## Independence of formation and decay in the statistical quantum model

Fix the total angular momentum $J$ and the parity, and let $\langle\cdot\rangle$ denote an average over many resonances. Take $\langle S\rangle$ diagonal, define the capture probabilities $p_c=1-|\langle S_{cc}\rangle|^2$, and let $P_{fi}=\langle|S_{fi}-\langle S_{fi}\rangle|^2\rangle$ be the probability of scattering through the complex. Unitarity gives $\sum_fP_{fi}=p_i$.

### Where the assumption enters

The model assumes that formation and decay are independent: $P_{fi}=\xi_f\xi_i$ for every pair, including $f=i$. The sum rule then requires $\xi_i\sum_c\xi_c=p_i$, so

$$P_{fi}=\frac{p_fp_i}{\sum_cp_c}.$$

For one entrance channel with capture probability $p$ and $N$ product channels with $p_c=1$, the reaction probability is

$$P_R^0=\frac{pN}{N+p}.\tag{1}$$

### Dropping it

Time-reversal invariance makes the scattering matrix $U$ of the complex symmetric. In place of factorisation, assume $U=V^{T}V$ with $V$ uniformly distributed over the unitary group $U(N+1)$, and average over this ensemble. Give the entrance barrier the transmission amplitude $\sqrt p$ and the reflection amplitudes $r=\sqrt{1-p}$ from outside and $-r$ from inside. With $u=U_{ii}$, summing the multiple reflections yields

$$S_{ii}=r+\frac{pu}{1+ru},\qquad 1-|S_{ii}|^2=\frac{p\,(1-|u|^2)}{|1+ru|^2}.$$

Here $u=\sum_kv_k^2$, where $v$ is a column of $V$. By Wishart's law, the unit-trace Gram matrix $G$ of $\operatorname{Re}v$ and $\operatorname{Im}v$ has density proportional to $(\det G)^{N/2-1}$. Since $u=G_{11}-G_{22}+2iG_{12}$ and $\det G=(1-|u|^2)/4$, the phase of $u$ is uniform and $x=|u|^2$ has density $(N/2)(1-x)^{N/2-1}$.

The phase average replaces $|1+ru|^{-2}$ by $(1-r^2x)^{-1}$. With $y=x/(1-x)$, the reaction probability becomes

$$P_R=\left\langle\frac{p}{1+py}\right\rangle=\frac{pN}{2}\int_0^\infty\frac{(1+y)^{-N/2-1}}{1+py}\,dy.\tag{2}$$

Now $1/(1+py)$ lies between $1-py$ and $1-py+p^2y^2$. For $N>4$, $\langle y\rangle=2/(N-2)$ and $\langle y^2\rangle=8/[(N-2)(N-4)]$. Hence $P_R=p[1-2p/N+O(N^{-2})]$, whereas (1) gives $p[1-p/N+O(N^{-2})]$. The relative correction is

$$\delta=\frac{P_R}{P_R^0}-1=-\frac pN+O(N^{-2}).\tag{3}$$

To leading order the probability of return to the entrance channel, $P_{ii}=p-P_R$, is thus doubled. At $p=1$, (2) gives $P_R=N/(N+2)$ and $\delta=-1/(N+2)$.

### Size for S(¹D) + H₂

Consider a model on one adiabatic surface, ignoring spin and electronic angular momentum, with reactant masses of 32 and 2 amu, reduced mass $\mu$ and collision energy $E$ = 1 meV. Take para-H₂ in its ground level as the single open reactant state, so each $J$ has one entrance channel, of parity $(-1)^J$.

Treat SH as a rigid rotor with levels $Bj(j+1)$, and assume $B$ = 1.2 meV and an exoergicity of 0.3 eV. Levels up to $j_m$ = 15 are then open, and we take their channels as fully transmitting. Exchange symmetry selects one combination of the two H + SH arrangements. Each level supplies $\min(j,J)+1$ channels of the required parity, so for $J\le j_m$

$$N_J=(J+1)(j_m+1-J/2).$$

For an entrance attraction $-C_6/R^6$, with an assumed $C_6$ = 25 eV Å⁶, the centrifugal barrier has height $2[\hbar^2J(J+1)/6\mu]^{3/2}/\sqrt{C_6}$. Setting $p=1$ when $E$ exceeds it and $p=0$ otherwise admits $J\le$ 6.

| $J$ | $N_J$ | $-\delta$, first order (%) | $-\delta$ from (2) (%) |
|---|---|---|---|
| 0 | 16 | 6.25 | 5.56 |
| 6 | 91 | 1.10 | 1.08 |

The model's reaction cross section, proportional to $\sum_J(2J+1)P_R$, falls by 1.6%, while its s-wave return probability rises by a factor of 1.89. If quantum reflection reduces the s-wave capture probability to $1/2$, (2) gives $-\delta$ = 3.3%. As $p\to0$, both $P_R/p$ and $P_R^0/p$ tend to 1, and the correction vanishes.

The number of product channels $N$ controls the reduction $-\delta$, plotted from (2) and in its first-order form $p/N$ for fixed $p=1$ and $p=1/2$. The first-order form overestimates the reduction at $p=1$, most strongly when few channels are open, but stays close to the full result at $p=1/2$. The vertical lines mark $N$ = 16 for $J=0$ and $N$ = 91 for $J$ = 6, between which lie all the partial waves admitted in the S(¹D) + H₂ model.

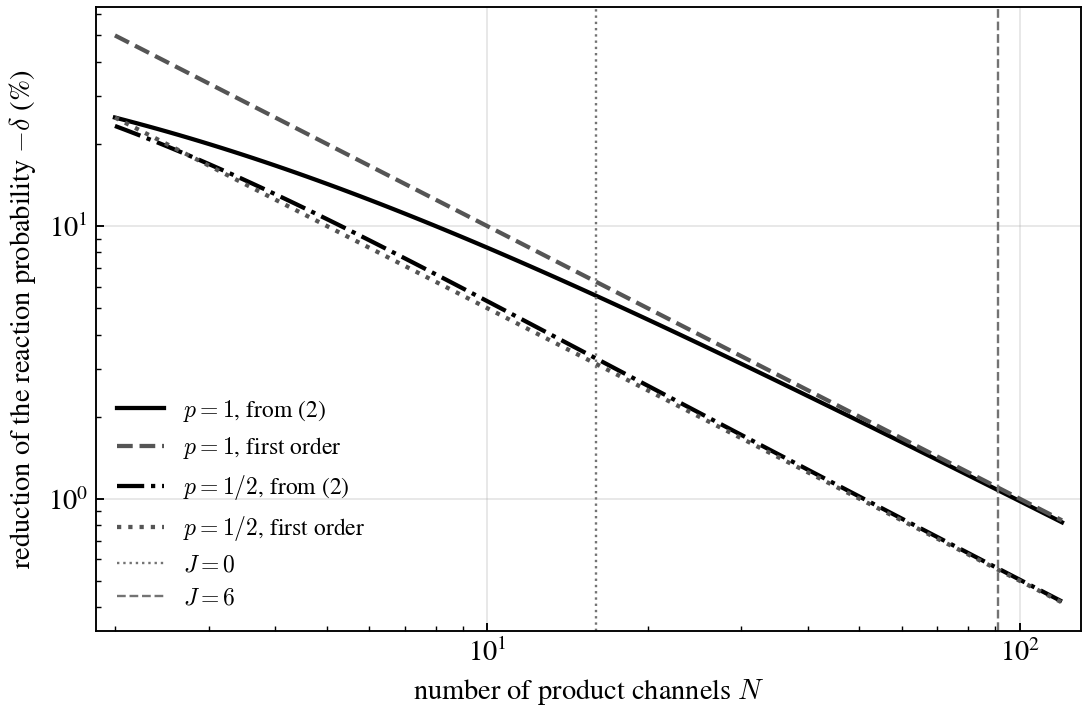

